\section*{Memory in time-dependent Kohn--Sham theory: from density history to starting state}

\textbf{Conventions.} Electrons of mass $m$ move along $x$. A dot is a time derivative and a prime on a function is $\partial_x$; the symbol $t'$ denotes an earlier time. Potentials that differ by a function of time alone count as equal. Densities, orbitals and currents vanish at $|x|\to\infty$. An interacting state $\Psi$ evolves in the external potential $v$, and a Kohn--Sham (KS) state $\Phi$ of non-interacting electrons evolves in $v_s$. Both yield the same density $n(x,t)$. With the Hartree potential $v_H$,
\begin{equation}
v_{xc}[n;\Psi_0,\Phi_0]=v_s[n;\Phi_0]-v[n;\Psi_0]-v_H[n].
\label{eq:def}
\end{equation}
The starting states must share the initial values of $n$ and $\dot n$. We work in a class of potentials for which the Runge--Gross theorem holds at each starting time used: for a given starting state and interaction, the density evolution fixes the potential. We also take a KS potential to exist for each density considered.

\subsection*{Problem 1: Restart the clock}

An evolution starts at time 0 from $\Psi_0$ and $\Phi_0$. Let $n_{t'}$ be its density restricted to times from $t'$ onward. Relate $v_{xc}$ at $t>t'$ to a functional that receives $n_{t'}$ alone. Then test the proposal
\begin{equation}
v_{xc}(x,t)=\int_{t_0}^{t}K(t-\tau)\,n(x,\tau)\,d\tau ,
\label{eq:proposal}
\end{equation}
where $t_0$ is the starting time and the continuous kernel $K$ does not depend on the starting states.

\textbf{Solution.} The potential $v[n;\Psi_0]$ carries $\Psi_0$ to $\Psi(t')$. Its continuation carries $\Psi(t')$ onward and produces $n_{t'}$. By uniqueness for the start at $t'$, this continuation is the potential assigned to the pair $n_{t'},\Psi(t')$:
\begin{equation}
v[n;\Psi_0](x,t)=v[n_{t'};\Psi(t')](x,t),\qquad t>t'.
\end{equation}
The same argument without interaction gives $v_s[n;\Phi_0]=v_s[n_{t'};\Phi(t')]$. The Hartree potential depends on the density at time $t$ and is the same in both descriptions. Subtraction according to (\ref{eq:def}) yields the memory condition
\begin{equation}
v_{xc}[n;\Psi_0,\Phi_0](x,t)
=v_{xc}[n_{t'};\Psi(t'),\Phi(t')](x,t),\qquad t>t'.
\label{eq:memory}
\end{equation}
The left side uses the density since time 0. The right side has lost the part before $t'$ and holds its effect in two states. History dependence has been traded for initial-state dependence.

For the proposal (\ref{eq:proposal}), the difference between starts at 0 and at $t'$ is
\begin{equation}
\int_0^{t'}K(t-\tau)\,n(x,\tau)\,d\tau .
\end{equation}
By (\ref{eq:memory}) it must be independent of $x$ for every $t'<t$. Its derivative with respect to $t'$, which is $K(t-t')\,n(x,t')$, must then be independent of $x$ too. A density that varies with $x$ forces $K=0$. This form of history dependence therefore cannot stand without initial-state dependence.

\subsection*{Problem 2: One nodeless orbital}

One electron has density $p(x,t)>0$ and orbital $\varphi=\sqrt p\,e^{i\alpha}$ with a smooth phase $\alpha$. Show that $p$ and $\dot p$ at one instant fix the orbital up to a constant phase. Find its potential, and state what follows for $v_{xc}$.

\textbf{Solution.} The particle current is $j=(\hbar/m)\,p\,\alpha'$. The continuity equation $\dot p=-j'$, integrated from $-\infty$, gives
\begin{equation}
\alpha'(x,t)=-\frac{m}{\hbar\,p(x,t)}\int_{-\infty}^{x}\dot p(y,t)\,dy .
\label{eq:phase}
\end{equation}
The amplitude follows from $p$ and the phase gradient from $p$ and $\dot p$. What remains free is a constant phase, which changes no density and no potential.

Insert $\varphi$ into $i\hbar\dot\varphi=-(\hbar^2/2m)\varphi''+v_s\varphi$, divide by $\varphi$ and take the real part:
\begin{equation}
v_s=\frac{\hbar^2}{2m}\frac{(\sqrt p)''}{\sqrt p}
-\frac{\hbar^2(\alpha')^2}{2m}-\hbar\dot\alpha .
\label{eq:oneorb}
\end{equation}
By (\ref{eq:phase}), the right side is determined by $p$, $\dot p$ and $\ddot p$ at time $t$, up to a function of time. No separate choice of starting state is left.

A single electron has no interaction partner, so $v=v_s$ and (\ref{eq:def}) reduces to $v_{xc}=-v_H[n]$. This potential has neither history dependence nor initial-state dependence.

Two electrons of opposite spin in one nodeless orbital have $p=n/2$. Equations (\ref{eq:phase}) and (\ref{eq:oneorb}) then fix their KS state and $v_s$ in the same way. The interacting two-electron state is not fixed by this argument, so $v$ may still depend on $\Psi_0$.

\subsection*{Problem 3: A breathing packet}

One electron has a Gaussian density of width $s(t)$,
\begin{equation}
p(x,t)=\frac{1}{\sqrt\pi\,s}\,e^{-x^2/s^2}.
\end{equation}
Find the phase gradient and the potential. Which data must a restart at $t'$ receive?

\textbf{Solution.} The density satisfies $\dot p=-(x\,p\,\dot s/s)'$. Equation (\ref{eq:phase}) therefore gives
\begin{equation}
\alpha'=\frac{m}{\hbar}\,\frac{\dot s}{s}\,x,\qquad
\alpha=\frac{m}{2\hbar}\,\frac{\dot s}{s}\,x^2+\beta(t).
\end{equation}
The three terms of (\ref{eq:oneorb}) are, up to functions of time,
\begin{equation}
\frac{\hbar^2x^2}{2ms^4},\qquad
-\frac{m\dot s^2x^2}{2s^2},\qquad
-\frac{mx^2}{2}\left(\frac{\ddot s}{s}-\frac{\dot s^2}{s^2}\right).
\end{equation}
The terms in $\dot s^2$ cancel, which leaves
\begin{equation}
v_s(x,t)=\frac{x^2}{2}\left(\frac{\hbar^2}{m\,s^4}-\frac{m\,\ddot s}{s}\right).
\end{equation}
Two packets with equal $s(t')$ but different $\dot s(t')$ have equal densities at $t'$ and different orbitals. The restart state thus needs both $n$ and $\dot n$ at $t'$. Once these are supplied, the earlier function $s(t)$ adds nothing.

\subsection*{Problem 4: One orbital against two}

A two-electron density is constant in time from $t=0$ onward. Compare two KS singlets that reproduce it at $t=0$. The state $\Phi_1$ has both electrons in $\sqrt{n/2}$. The state $\Phi_2$ has one electron in each of the real orthonormal orbitals
\begin{equation}
\varphi_a=\sqrt n\,\cos\theta,\qquad \varphi_b=\sqrt n\,\sin\theta ,
\label{eq:pair}
\end{equation}
combined as $[\varphi_a(x_1)\varphi_b(x_2)+\varphi_b(x_1)\varphi_a(x_2)]/\sqrt2$. Find the difference of their KS potentials at the start.

\textbf{Solution.} Since the orbitals of (\ref{eq:pair}) are orthonormal, the density of $\Phi_2$ is $\varphi_a^2+\varphi_b^2=n$. Real orbitals carry no current, so both states also give $\dot n=0$.

Let $\sum$ run over the two electrons. Differentiate $j=(\hbar/m)\,\mathrm{Im}\sum\varphi^*\varphi'$ in time and use the Schr\"odinger equation. At an instant when the orbitals are real,
\begin{equation}
m\,\dot j=-n\,v_s'+\frac{\hbar^2}{2m}\sum\left(\varphi\varphi'''-\varphi'\varphi''\right).
\end{equation}
The identity $\varphi\varphi'''-\varphi'\varphi''=[(\varphi^2)''/2-2(\varphi')^2]'$ turns this into
\begin{equation}
m\,\dot j=-n\,v_s'+\frac{\hbar^2}{m}
\left[\frac{n''}{4}-\sum(\varphi')^2\right]' .
\label{eq:force}
\end{equation}
A constant density requires $\ddot n=-(\dot j)'=0$. As $\dot j$ vanishes at infinity, $\dot j=0$ everywhere.

The two states differ in the last sum. For $\Phi_1$ it is $[(\sqrt n)']^2$. For $\Phi_2$ the cross terms cancel and it is $[(\sqrt n)']^2+n(\theta')^2$. Subtracting the two force balances gives
\begin{equation}
\left(v_{s,2}-v_{s,1}\right)'=-\frac{\hbar^2}{m\,n}\left[n(\theta')^2\right]' .
\label{eq:diff}
\end{equation}
Both runs have the same interacting state and density, hence the same $v$ and $v_H$. Equation (\ref{eq:diff}) is therefore also the difference of the gradients of $v_{xc}$.

\subsection*{Problem 5: An explicit two-orbital state}

Construct a suitable $\theta$ for any positive two-electron density and integrate (\ref{eq:diff}).

\textbf{Solution.} Use the accumulated electron number as a coordinate:
\begin{equation}
q(x)=\int_{-\infty}^{x}n(y)\,dy-1,\qquad
\theta(x)=\frac{\pi}{2}\,q(x).
\label{eq:theta}
\end{equation}
Here $q$ rises from $-1$ to $1$ and $dq=n\,dx$. The norms and the overlap become
\begin{equation}
\int_{-1}^{1}\cos^2\frac{\pi q}{2}\,dq=
\int_{-1}^{1}\sin^2\frac{\pi q}{2}\,dq=1,\qquad
\int_{-1}^{1}\sin\frac{\pi q}{2}\cos\frac{\pi q}{2}\,dq=0 .
\end{equation}
The orbitals are orthonormal. The first has no node at finite $x$, and the second has one, at $q=0$.

With $\theta'=\pi n/2$, the right side of (\ref{eq:diff}) is $-(\pi^2\hbar^2/4m)(n^3)'/n=-(3\pi^2\hbar^2/4m)\,n\,n'$. Set the potential difference to zero at infinity. Then
\begin{equation}
\Delta(x)\equiv v_{xc,2}-v_{xc,1}
=-\frac{3\pi^2\hbar^2}{8m}\,n(x)^2,\qquad t\to0^+ .
\label{eq:closed}
\end{equation}
Equal densities with equal time derivatives thus require different potentials. The two-orbital start needs the deeper one wherever electrons are present.

\subsection*{Problem 6: The excited two-electron ion}

A doubly charged donor ion binds two electrons in a narrow semiconductor channel. Model it in one dimension by
\begin{equation}
H=\sum_{i=1}^{2}\left(\frac{p_i^2}{2m}+\frac{m\omega^2x_i^2}{2}\right)
-\frac{\kappa}{2}(x_1-x_2)^2 ,
\end{equation}
where $p_i$ is the momentum of electron $i$. The model repulsion is harmonic, with $\kappa>0$ and $2\kappa<m\omega^2$. Find the first excited singlet and its density.

\textbf{Solution.} Let $X=(x_1+x_2)/\sqrt2$ and $r=(x_1-x_2)/\sqrt2$. The Hamiltonian separates into oscillators of frequency $\omega$ for $X$ and
\begin{equation}
\Omega=\sqrt{\omega^2-2\kappa/m}
\end{equation}
for $r$. A singlet has a spatial function even in $r$, so its relative quantum number is even. The lowest candidates for excitation cost $\hbar\omega$ in $X$ or $2\hbar\Omega$ in $r$. For $\omega<2\Omega$ the first is lower. With $a=m\omega/\hbar$ and $b=m\Omega/\hbar$, the state is
\begin{equation}
\Psi_1=\sqrt{2a}\left(\frac{ab}{\pi^2}\right)^{1/4}X\,e^{-(aX^2+br^2)/2}.
\end{equation}
Set $x_1=x$ in $n(x)=2\int|\Psi_1|^2dx_2$. Completing the square in $x_2$ leaves a Gaussian integral with the result
\begin{equation}
n(x)=n(0)\,e^{-\gamma x^2}(1+\delta x^2),\qquad
n(0)=\frac{2a}{a+b}\sqrt{\frac{\gamma}{\pi}},
\label{eq:density}
\end{equation}
\begin{equation}
\gamma=\frac{2ab}{a+b},\qquad \delta=\frac{4b^2}{a+b}.
\end{equation}
The integral of $n$ is $2a(1+\delta/2\gamma)/(a+b)=2$, as required. The density has no zero at finite $x$, although $\Psi_1$ vanishes on the line $x_1=-x_2$. Setting $n'=0$ gives two maxima at $\pm x_m$:
\begin{equation}
x_m^2=\frac1\gamma-\frac1\delta,\qquad
n(x_m)=n(0)\,\frac{2b}{a}\,e^{-1+a/(2b)} .
\end{equation}
They exist for $2b>a$, which is the condition $\omega<2\Omega$ again.

\subsection*{Problem 7: Apply the memory condition}

The ion is in $\Psi_1$ at $t=0$ and its potential stays constant afterwards. Take an assumed effective mass of 0.2 free-electron masses and assumed quanta $\hbar\omega=$ 20~meV and $\hbar\Omega=$ 16~meV. Compare $v_{xc}$ at $t\to0^+$ for the starts $\Phi_1$ and $\Phi_2$, the latter built with (\ref{eq:theta}). Which start belongs to an ion whose KS evolution began earlier with both electrons in one orbital?

\textbf{Solution.} The assumed quanta satisfy $\omega<2\Omega$, so $\Psi_1$ is the first excited singlet. Its density is constant in time, and both KS starts are admissible.

\emph{One-orbital potential.} With $\alpha'=0$ at all later times, (\ref{eq:oneorb}) gives the static potential $v_{s,1}=(\hbar^2/2m)(\sqrt n)''/\sqrt n$. For the density (\ref{eq:density}),
\begin{equation}
v_{s,1}(x_m)-v_{s,1}(0)
=-\frac{\hbar^2}{2m}\,\frac{(\delta-\gamma)(\delta+2\gamma)}{\delta}.
\end{equation}
The Hartree potential of this even density is $-\kappa x^2$ plus a constant. Hence $v+v_H=m\Omega^2x^2/2$ plus a constant, and
\begin{equation}
S_1\equiv v_{xc,1}(x_m)-v_{xc,1}(0)
=-\frac{\hbar^2}{2m}\frac{(\delta-\gamma)(\delta+2\gamma)}{\delta}
-\frac{m\Omega^2x_m^2}{2}.
\end{equation}

\emph{Two-orbital potential.} Equation (\ref{eq:closed}) adds the difference of $\Delta$ between the two positions:
\begin{equation}
S_2\equiv v_{xc,2}(x_m)-v_{xc,2}(0)=S_1+\Delta(x_m)-\Delta(0).
\end{equation}
The model values are:

\begin{center}
\begin{tabular}{lll}
Quantity & Centre & Density maximum\\
\hline
$x$ (nm) & 0 & 2.83\\
$n$ (nm$^{-1}$) & 0.135 & 0.149\\
$\Delta$ (meV) & −25.9 & −31.3\\
\end{tabular}
\end{center}

From the centre to a density maximum, $v_{xc}$ changes by $S_1=$ −14.7~meV for one orbital and by $S_2=$ −20.1~meV for two. The interacting state and the density are the same in both cases. The difference comes from the KS starting state.

The plot below shows both potentials across the ion for an effective mass of 0.2 free-electron masses, $\hbar\omega=$ 20~meV and $\hbar\Omega=$ 16~meV, with $v_{xc,1}(0)=0$ and the difference $\Delta$ set to zero at infinity. The two-orbital potential is the deeper one, most strongly at the density maxima $\pm x_m$, and the curves merge in the outer tails of the density.

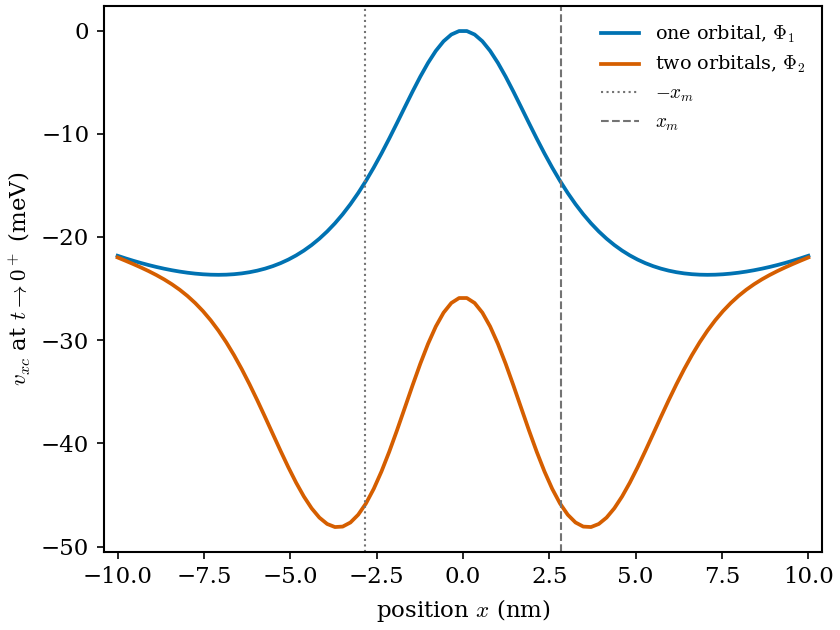

\emph{Earlier history.} Suppose that a drive has brought the ion to $\Psi_1$ at $t=0$ from an earlier state $\Psi_g$. Let the KS evolution have begun at the same earlier time in $\Phi_g$, with both electrons in one orbital. A common one-body potential keeps them in one orbital. At $t=0$ the density is (\ref{eq:density}) and $\dot n=0$. By Problem 2, with the smooth phase assumed there, the orbital is $\sqrt{n/2}$ up to a constant phase. The KS state is therefore $\Phi_1$, and (\ref{eq:memory}) with $t'=0$ becomes
\begin{equation}
v_{xc}[n;\Psi_g,\Phi_g](x,t)=v_{xc}[n_0;\Psi_1,\Phi_1](x,t),\qquad t>0 ,
\label{eq:final}
\end{equation}
where $n_0$ is the density from time 0 onward. Every drive that meets these premises leaves the same $v_{xc}$ behind, whatever its shape or duration.

The state $\Phi_2$ cannot be the end of such a history. The one-particle density matrix of $\Phi_g$ has the single nonzero occupation 2, while that of $\Phi_2$ has the occupations 1 and 1. KS evolution acts on this matrix by a unitary transformation and preserves its eigenvalues. A simulation that restarts the driven ion at $t=0$ and continues the same KS evolution must use $\Phi_1$. A start from $\Phi_2$ is a different KS problem, whose $v_{xc}$ at $t\to0^+$ differs by (\ref{eq:closed}).